# Noise and scale error in deformation and X–N maps

## Statement

A deformation map is the difference between an observed electron density and a reference density of spherical atoms. In an X–N map the observed density comes from X-ray diffraction, while the positions and displacement tensors of the reference atoms come from neutron diffraction. The variance of such a map has three parts, due to noise in the amplitudes, to the scale factor and to the atomic parameters.

### Conventions

The crystal has cell volume $V$ and an inversion centre at the origin, so its structure factors $F(\mathbf H)=F(-\mathbf H)$ are real. Reciprocal-lattice vectors carry no factor $2\pi$, and $H=|\mathbf H|=2\sin\theta/\lambda$ for Bragg angle $\theta$ and wavelength $\lambda$. The set $S$ contains all reflections with $0<H\le H_{\max}$. The hemisphere $S_+$ contains one member of each Friedel pair $\pm\mathbf H$ and has $M$ members. Densities count electrons per volume, repeated Cartesian indices $i,j$ are summed, and $\langle\ \rangle$ denotes an expectation value.

The true density, limited to the measured reflections and therefore lacking the $F(000)$ term, is

$$\rho_S(\mathbf r)=\frac1V\sum_S F(\mathbf H)\,e^{-2\pi\mathrm i\mathbf H\cdot\mathbf r}.$$

Reference atom $a$ has form factor $f_a(H)$, position $\mathbf x_a$ and mean-square displacement tensor $U_a$. Its density, limited in the same way, is

$$\rho_a(\mathbf r)=\frac1V\sum_S f_a(H)\,e^{-2\pi^2U_{a,ij}H_iH_j}\,e^{-2\pi\mathrm i\mathbf H\cdot(\mathbf r-\mathbf x_a)}.\tag{1}$$

With observed structure factors $F_o$ and an adopted scale factor $\hat k$, the map is

$$\Delta\rho(\mathbf r)=\frac1V\sum_S\frac{F_o(\mathbf H)}{\hat k}\,e^{-2\pi\mathrm i\mathbf H\cdot\mathbf r}-\sum_a\rho_a(\mathbf r),\tag{2}$$

where $a$ runs over all atoms of the cell.

### Premises

- **P1.** Each Friedel pair in $S$ supplies one real value $F_o$ with the correct sign. No further symmetry is used to merge reflections.
- **P2.** $F_o=k(F+\epsilon)$, where $k$ is the true scale. The errors $\epsilon(\mathbf H)$ have zero mean and variance $\sigma^2(\mathbf H)$, and are uncorrelated between different pairs.
- **P3.** The adopted scale is $\hat k=k+\delta k$, where $\delta k$ has zero mean and variance $\sigma_k^2$.
- **P4.** The independent positional and displacement parameters $p_\mu$ have errors of zero mean and covariance $\Gamma_{\mu\nu}$. The errors preserve the inversion centre: the mate $\bar a$ of atom $a$ has $\delta\mathbf x_{\bar a}=-\delta\mathbf x_a$ and $\delta U_{\bar a}=\delta U_a$.
- **P5.** The three groups of errors are mutually uncorrelated. The map is expanded to first order in them, and its variance is kept to second order.

### Result

Each error is defined as the adopted value minus the true value. The error of the map is

$$\delta\Delta\rho=\eta-\rho_S\frac{\delta k}{k}+\sum_a\Big(\delta\mathbf x_a\cdot\nabla\rho_a-\tfrac12\,\delta U_{a,ij}\,\partial_i\partial_j\rho_a\Big),\tag{3}$$

where $\eta(\mathbf r)$ is the Fourier synthesis of the errors $\epsilon$. Let $g_\mu(\mathbf r)$ be the coefficient of $\delta p_\mu$ in the sum over atoms. Then

$$\operatorname{var}\Delta\rho(\mathbf r)=c(\mathbf 0)+c(2\mathbf r)+\Big(\rho_S\frac{\sigma_k}{k}\Big)^2+\sum_{\mu\nu}\Gamma_{\mu\nu}\,g_\mu g_\nu,\tag{4}$$

$$c(\mathbf u)=\frac{2}{V^2}\sum_{S_+}\sigma^2(\mathbf H)\cos(2\pi\mathbf H\cdot\mathbf u).\tag{5}$$

The noise part $c(\mathbf 0)+c(2\mathbf r)$ has the following properties.

**(a)** Its mean over the cell is

$$\bar v=c(\mathbf 0)=\frac{2}{V^2}\sum_{S_+}\sigma^2(\mathbf H).\tag{6}$$

**(b)** On an inversion centre it equals $2\bar v$.

**(c)** For constant $\sigma$ and $H_{\max}\to\infty$,

$$\bar v=\frac{2M\sigma^2}{V^2}\simeq\frac{4\pi}{3}\,\frac{\sigma^2H_{\max}^3}{V}.\tag{7}$$

**(d)** In the same limit its ratio to $\bar v$ tends to 1 at any fixed general position. At a distance $d$ from an inversion centre, with $H_{\max}d$ held fixed, the ratio tends to

$$1+\Phi(4\pi H_{\max}d),\qquad\Phi(x)=\frac{3(\sin x-x\cos x)}{x^3}.\tag{8}$$

The excess near a centre thus first falls to zero at $d$ = 0.358$/H_{\max}$.

## Derivation A: propagation of errors through the Fourier coefficients

### Error of one coefficient

Let $F_a(\mathbf H)=f_a\exp(2\pi\mathrm i\mathbf H\cdot\mathbf x_a-2\pi^2U_{a,ij}H_iH_j)$ be the contribution of atom $a$ to the reference structure factor. The Fourier coefficient of the map (2) is

$$\Delta F=\frac{k(F+\epsilon)}{k+\delta k}-\sum_aF_a.$$

Differentiation with respect to $\epsilon$, $\delta k$, $\mathbf x_a$ and $U_a$ gives its first-order error:

$$\delta\Delta F=\epsilon-F\frac{\delta k}{k}-\sum_a\big(2\pi\mathrm i\,\mathbf H\cdot\delta\mathbf x_a-2\pi^2\,\delta U_{a,ij}H_iH_j\big)F_a.$$

Multiply by $V^{-1}e^{-2\pi\mathrm i\mathbf H\cdot\mathbf r}$ and sum over $S$. The first two terms become $\eta$ and $-\rho_S\,\delta k/k$. Under the sum, $\nabla$ acts as the factor $-2\pi\mathrm i\mathbf H$ and $\partial_i\partial_j$ as the factor $-4\pi^2H_iH_j$. The position term therefore becomes $+\delta\mathbf x_a\cdot\nabla\rho_a$, and the displacement term becomes $-\tfrac12\delta U_{a,ij}\partial_i\partial_j\rho_a$. This proves (3).

### Variance

Combining the two members of each Friedel pair gives

$$\eta(\mathbf r)=\frac2V\sum_{S_+}\epsilon(\mathbf H)\cos(2\pi\mathbf H\cdot\mathbf r).$$

By P2 the terms are uncorrelated, so their variances add. With $2\cos^2\alpha=1+\cos2\alpha$,

$$\langle\eta^2\rangle=\frac4{V^2}\sum_{S_+}\sigma^2\cos^2(2\pi\mathbf H\cdot\mathbf r)=\frac2{V^2}\sum_{S_+}\sigma^2\big[1+\cos(4\pi\mathbf H\cdot\mathbf r)\big].\tag{9}$$

This is $c(\mathbf 0)+c(2\mathbf r)$. The scale error is a single random number common to all reflections, so its term in (3) has variance $\rho_S^2\sigma_k^2/k^2$. The sum over atoms equals $\sum_\mu g_\mu\delta p_\mu$ and has variance $\sum_{\mu\nu}\Gamma_{\mu\nu}g_\mu g_\nu$. The cross terms vanish by P5, which proves (4).

Every cosine on the right of (9) has $\mathbf H\ne\mathbf 0$ and averages to zero over the cell, which gives (a). The inversion centres are the points at which $2\mathbf r$ is a lattice vector. There $2\mathbf H\cdot\mathbf r$ is an integer and every such cosine equals 1, which gives (b).

### Dependence on resolution

Attach to each reciprocal-lattice point a reciprocal cell, of volume $1/V$ and diameter $b$. The cells of the $2M+1$ points with $H\le H_{\max}$ cover the ball of radius $H_{\max}-b$ and lie inside the ball of radius $H_{\max}+b$. For $H_{\max}>b$ it follows that

$$\frac{4\pi}{3}V(H_{\max}-b)^3\le2M+1\le\frac{4\pi}{3}V(H_{\max}+b)^3.$$

Hence $2M\simeq\tfrac{4\pi}{3}VH_{\max}^3$, and (6) with constant $\sigma$ becomes (7).

At a general position at least one fractional coordinate $y$ of $\mathbf r$ has $2y$ non-integer. Along the corresponding rows of the reciprocal lattice, the phase $4\pi\mathbf H\cdot\mathbf r$ advances in steps of $4\pi y$. The sum over one row is a geometric series, of modulus at most $1/|\sin2\pi y|$. The number of rows grows as $H_{\max}^2$ and $M$ grows as $H_{\max}^3$, so $c(2\mathbf r)/c(\mathbf 0)\to0$.

At a displacement $\mathbf d$ from a centre, periodicity gives $c(2\mathbf r)=c(2\mathbf d)$. With $\mathbf t=\mathbf H/H_{\max}$ and $x=4\pi H_{\max}d$ fixed, the sum (5) is a Riemann sum over the unit ball. The average of the cosine over the directions of $\mathbf t$ is $\sin(xt)/(xt)$, so

$$\frac{c(2\mathbf d)}{c(\mathbf 0)}\to3\int_0^1t^2\,\frac{\sin xt}{xt}\,dt=\Phi(x).$$

This completes (d).

## Derivation B: a random field in real space, with an image source

### Probability of a noise field

For this route take the errors $\epsilon$ to be Gaussian with all $\sigma>0$, and take the three groups of errors to be independent. Let $\mathcal B$ be the space of real periodic functions whose frequencies lie in $S$, with scalar product $(\phi,\psi)=\int_V\phi\psi\,d^3r$. The noise field lies in the $M$-dimensional subspace $\mathcal B_+$ of even functions.

Its probability density is proportional to $e^{-\chi^2/2}$, with

$$\chi^2=\sum_{S_+}\frac{\epsilon^2}{\sigma^2}=\frac12\sum_S\frac{\epsilon^2}{\sigma^2}.$$

Inserting $\epsilon(\mathbf H)=\int_V\eta\,e^{2\pi\mathrm i\mathbf H\cdot\mathbf r}d^3r$ turns this into a functional of the field:

$$\chi^2=\tfrac12(\eta,W\eta),\qquad(W\phi)(\mathbf r)=\int_Vw(\mathbf r-\mathbf r')\,\phi(\mathbf r')\,d^3r',$$

where $w(\mathbf u)=\sum_S\sigma^{-2}e^{2\pi\mathrm i\mathbf H\cdot\mathbf u}$. The operator $W$ is symmetric and commutes with translations and with inversion. It multiplies a plane wave of $S$ by $V/\sigma^2$, so it is invertible on $\mathcal B$.

The point source of the space $\mathcal B$ is

$$D(\mathbf u)=\frac1V\sum_Se^{2\pi\mathrm i\mathbf H\cdot\mathbf u},$$

because convolution with $D$ reproduces any function in $\mathcal B$.

### Equation for the covariance

Let $C(\mathbf r,\mathbf r')=\langle\eta(\mathbf r)\eta(\mathbf r')\rangle$. Take any $\phi$ in $\mathcal B_+$ and differentiate $\eta(\mathbf r')e^{-\chi^2/2}$ with respect to the field in the direction $\phi$. The integral of this derivative over $\mathcal B_+$ vanishes, since the Gaussian decays in every direction. The derivative of $\eta(\mathbf r')$ is $\phi(\mathbf r')$ and that of $\chi^2/2$ is $\tfrac12(\phi,W\eta)$. Therefore

$$\phi(\mathbf r')=\tfrac12\big(\phi,\,WC(\cdot,\mathbf r')\big).$$

Because $\phi$ is even, it also satisfies

$$\phi(\mathbf r')=\tfrac12\big(\phi,\,D(\cdot-\mathbf r')+D(\cdot+\mathbf r')\big).$$

The second factors of both scalar products lie in $\mathcal B_+$, and $\phi$ is arbitrary. They are therefore equal:

$$WC(\mathbf r,\mathbf r')=D(\mathbf r-\mathbf r')+D(\mathbf r+\mathbf r').\tag{10}$$

The covariance is thus the response to a source at $\mathbf r'$ and an image source of the same sign at $-\mathbf r'$.

The response to a single source at the origin is $W^{-1}D$. Dividing each plane wave of $D$ by $V/\sigma^2$ gives $V^{-2}\sum_S\sigma^2e^{2\pi\mathrm i\mathbf H\cdot\mathbf u}$, which is the function $c(\mathbf u)$ of (5). By superposition,

$$C(\mathbf r,\mathbf r')=c(\mathbf r-\mathbf r')+c(\mathbf r+\mathbf r').\tag{11}$$

At $\mathbf r'=\mathbf r$ the direct term is $c(\mathbf 0)$ and the image term is $c(2\mathbf r)$. Functions in $\mathcal B$ have no constant component, so the image term has zero cell mean, which gives (a). On an inversion centre the source and its image coincide up to a lattice translation, which gives (b).

### Dependence on resolution

For constant $\sigma$, $W$ is the number $V/\sigma^2$ on $\mathcal B$, so $c=\sigma^2D/V$. To find $D$, first replace the sharp limit of $S$ by a smooth cut-off $\psi(\mathbf H/H_{\max})$ of compact support, with Fourier transform $\hat\psi$. Poisson's summation formula gives a sum over the translations $\mathbf T$ of the direct lattice:

$$\frac1V\sum_{\mathbf H}\psi\Big(\frac{\mathbf H}{H_{\max}}\Big)e^{2\pi\mathrm i\mathbf H\cdot\mathbf u}=H_{\max}^3\sum_{\mathbf T}\hat\psi\big(H_{\max}(\mathbf u-\mathbf T)\big).$$

Since $\hat\psi$ decays faster than any power, the terms whose $\mathbf T$ stays a finite distance from $\mathbf u$ vanish as $H_{\max}\to\infty$. At $\mathbf u=\mathbf 0$ the remaining term is $H_{\max}^3\int\psi\,d^3t$.

Now enclose the sharp cut-off between two smooth ones whose integrals are arbitrarily close to the volume $4\pi/3$ of the unit ball. The omitted term $\mathbf H=\mathbf 0$ contributes $1/V$, which does not grow with $H_{\max}$. Hence $D(\mathbf 0)/H_{\max}^3\to4\pi/3$, and $\bar v=\sigma^2D(\mathbf 0)/V$ gives (7).

At any $\mathbf u$, the error made by smoothing is bounded by the difference of the two smooth sums at $\mathbf u=\mathbf 0$, which is an arbitrarily small fraction of $H_{\max}^3$. If $\mathbf u=2\mathbf r$ is fixed and is not a lattice vector, no term survives and $D(2\mathbf r)/D(\mathbf 0)\to0$. If $\mathbf u=2\mathbf d$ with $x=4\pi H_{\max}d$ fixed, the term $\mathbf T=\mathbf 0$ survives and tends to the transform of the unit ball. Slicing the ball perpendicular to $\mathbf d$ gives

$$\frac{D(2\mathbf d)}{H_{\max}^3}\to\pi\int_{-1}^1(1-t^2)\cos xt\,dt=\frac{4\pi}{3}\,\Phi(x),$$

which proves (d).

### Scale and atomic parameters

The observed part of the map is the field $\rho_S+\eta$ multiplied by $\beta=k/\hat k$. To first order, $\beta=1-\delta k/k$.

The reference density $\rho_a$ is the density of the atom at rest, averaged over a Gaussian displacement of covariance $U_a$. Covariances of independent displacements add. A positive semidefinite error $\delta U_a$ is therefore equivalent to a further independent Gaussian displacement $\boldsymbol\xi$, with zero mean and $\langle\xi_i\xi_j\rangle=\delta U_{a,ij}$. A position error translates the atom by $\delta\mathbf x_a$. Taylor's theorem gives the adopted density as

$$\big\langle\rho_a(\mathbf r-\delta\mathbf x_a-\boldsymbol\xi)\big\rangle_{\xi}=\rho_a-\delta\mathbf x_a\cdot\nabla\rho_a+\tfrac12\,\delta U_{a,ij}\,\partial_i\partial_j\rho_a+\dots$$

The odd moments of $\boldsymbol\xi$ vanish and its fourth moments are quadratic in $\delta U_a$, so the omitted terms are of at least second order in the errors. Any symmetric $\delta U_a$ is a difference of two positive semidefinite tensors, and the first-order change is linear, so the formula holds for either sign. Subtracting these atomic densities from $\beta(\rho_S+\eta)$ gives (3).

For fixed scale and atomic parameters, the map has variance $\beta^2C(\mathbf r,\mathbf r)$ and mean $\beta\rho_S-\sum_a\rho_a$. The law of total variance then gives

$$\operatorname{var}\Delta\rho=\langle\beta^2\rangle\,C(\mathbf r,\mathbf r)+\rho_S^2\operatorname{var}\beta+\operatorname{var}\sum_a\rho_a.$$

To second order in the errors, the first term is $C(\mathbf r,\mathbf r)$, the second is $\rho_S^2\sigma_k^2/k^2$ and the third is $\sum_{\mu\nu}\Gamma_{\mu\nu}g_\mu g_\nu$. With (11), this is (4).

## What each route assumes

**Both routes** use P1–P5. Both need constant $\sigma$ and the limit of large $H_{\max}$ for (7) and (8), whereas (3)–(6) hold for any finite $S$. The expansion (3) uses no statistical premise, so it also gives the bias caused by a systematic error in $k$, $\mathbf x_a$ or $U_a$. If the scale is fitted to the same amplitudes and P5 is dropped, (3) adds to the variance the cross term $-2\rho_S\langle\eta\,\delta k\rangle/k$, together with the corresponding terms for any correlation with the $\delta p_\mu$.

**Route A** uses the means and covariances of the errors and places no condition on the shape of their distribution. It allows some $\sigma(\mathbf H)$ to be zero. It obtains the derivative terms from the explicit Gaussian displacement factor in (1).

In route A the inversion centre enters the noise through the phases being $0$ or $\pi$. For amplitude errors with arbitrary error-free phases $\varphi(\mathbf H)$, the last cosine in (9) becomes $\cos(4\pi\mathbf H\cdot\mathbf r-2\varphi)$. The cell mean (6) is then unchanged, and doubling requires a point at which all these cosines equal 1.

**Route B** needs Gaussian amplitude errors for the integration by parts, and $\sigma>0$ for $W$ to exist. It needs independence between the groups of errors for the conditional variance. In return it fixes the whole distribution of the noise: $\eta$ is a Gaussian field with covariance (11). The inversion centre enters as the restriction to even functions, which produces the image source in (10).

The Taylor step of route B does not use the form of the original thermal distribution. It holds for any such distribution, provided the error consists of a shift and an added independent Gaussian displacement.

## The parameter terms near a nucleus

Suppose that $A_a(\mathbf H)=f_a\exp(-2\pi^2U_{a,ij}H_iH_j)$ is non-negative on $S$. At a displacement $\mathbf s$ from the nucleus, (1) gives

$$\rho_a=\frac2V\sum_{S_+}A_a\cos(2\pi\mathbf H\cdot\mathbf s),\qquad-\nabla^2\rho_a=\frac{8\pi^2}{V}\sum_{S_+}H^2A_a\cos(2\pi\mathbf H\cdot\mathbf s).$$

Both sums have non-negative coefficients, so both reach their greatest magnitude at $\mathbf s=\mathbf 0$. If the true density equals the reference density, $\rho_S=\sum_a\rho_a$, atom $a$ contributes $-\rho_a\,\delta k/k$ to the scale term of (3), and this contribution is greatest in magnitude at its nucleus. The gradient is odd in $\mathbf s$, so a position error produces a dipolar feature that vanishes at the nucleus itself.

An isotropic error $\delta U_{a,ij}=\delta U\,\delta_{ij}$ contributes $\tfrac12K_a\,\delta U$ at the nucleus, where

$$K_a=\frac{8\pi^2}{V}\sum_{S_+}H^2A_a.$$

An overestimate of $U$ thus leaves a positive peak in the map. If $\delta U$ has standard deviation $\sigma_U$, this term exceeds the root-mean-square noise when

$$\sigma_U>\frac{2\sqrt{\bar v}}{K_a}.\tag{12}$$

## A model boron nitride cell

All parameters of this model are assumed, and the results belong to the model. The cell is orthogonal, with edges of 3 Å along $x$ and $y$ and 8 Å along $z$. It holds two B–N pairs on the $z$ axis, related by inversion, with B at $z$ = ±1.25 Å and N at $z$ = ±2.75 Å.

Each atom has a Gaussian core and a Gaussian valence shell:

$$f=2e^{-2\pi^2s_c^2H^2}+(Z-2)\,e^{-2\pi^2s_v^2H^2}.$$

For B ($Z=5$) the assumed widths are $s_c$ = 0.11 Å and $s_v$ = 0.65 Å. For N ($Z=7$) they are 0.08 Å and 0.45 Å. Both atoms have an isotropic $U$ of 0.005 Å². The true density is set equal to the reference density, so the map consists of errors alone.

The assumed data extend to $H_{\max}$ = 1.4 Å⁻¹, with constant $\sigma$ = 0.05 electrons and $\sigma_k/k$ = 0.005. The assumed neutron standard deviations are 0.001 Å for each coordinate and $\sigma_U$ = 0.0005 Å² for each isotropic $U$, all uncorrelated.

The hemisphere contains $M$ = 411 reflections, against 413.8 from the asymptotic count. Equation (6) gives $\sqrt{\bar v}$ = 0.0199 e Å⁻³.

The set $S$ is symmetric under reversal of $H_x$ or $H_y$, so the first derivatives $\partial_x\rho_a$ and $\partial_y\rho_a$ vanish on the axis. For each independent atom the remaining coefficients in (4) are

$$g_z=\partial_z\rho_a-\partial_z\rho_{\bar a},\qquad g_U=-\tfrac12\big(\nabla^2\rho_a+\nabla^2\rho_{\bar a}\big).$$

The table gives the standard deviations in e Å⁻³, evaluated from the sums over $S$. The total is the square root of (4).

| Point | $z$ (Å) | Noise | Scale | Position | $U$ | Total |
|---|---|---|---|---|---|---|
| Inversion centre | 0 | 0.0282 | 0.0001 | 0.0080 | 0.0090 | 0.0306 |
| B nucleus | 1.25 | 0.0199 | 0.0769 | 0.0007 | 0.1678 | 0.1856 |
| Bond midpoint | 2.00 | 0.0197 | 0.0013 | 0.0026 | 0.0112 | 0.0228 |
| 0.3 Å from N | 2.45 | 0.0199 | 0.0570 | 0.0492 | 0.0822 | 0.1133 |
| N nucleus | 2.75 | 0.0199 | 0.1012 | 0.0006 | 0.2056 | 0.2300 |

The noise on the inversion centre is $\sqrt2$ times its root-mean-square value over the cell. For nitrogen $K_a$ = 825 e Å⁻⁵, so the threshold (12) is 4.83 × 10⁻⁵ Å², which the assumed $\sigma_U$ exceeds. At both nuclei the displacement term is the largest contribution and the scale term is the next. At 0.3 Å from the N nucleus the position term also exceeds the noise. At the B–N midpoint the total standard deviation is less than a quarter of that at the N nucleus.

The noise variance of the model, summed over its $M$ = 411 reflections, is compared in the figure with the limit (8), both in units of $\bar v$ and along the $z$ axis from the inversion centre, for constant $\sigma$ and $H_{\max}$ = 1.4 Å⁻¹. The finite sum follows the limit closely: it falls from $2\bar v$ on the centre to $\bar v$ near $d$ = 0.26 Å and then oscillates weakly about the cell mean.

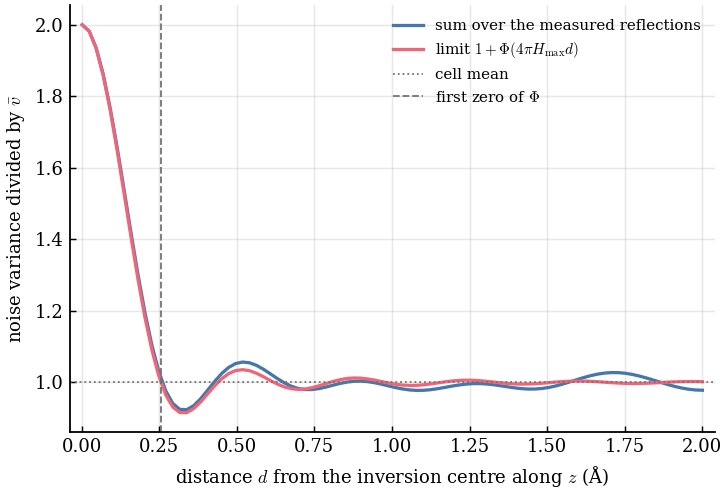

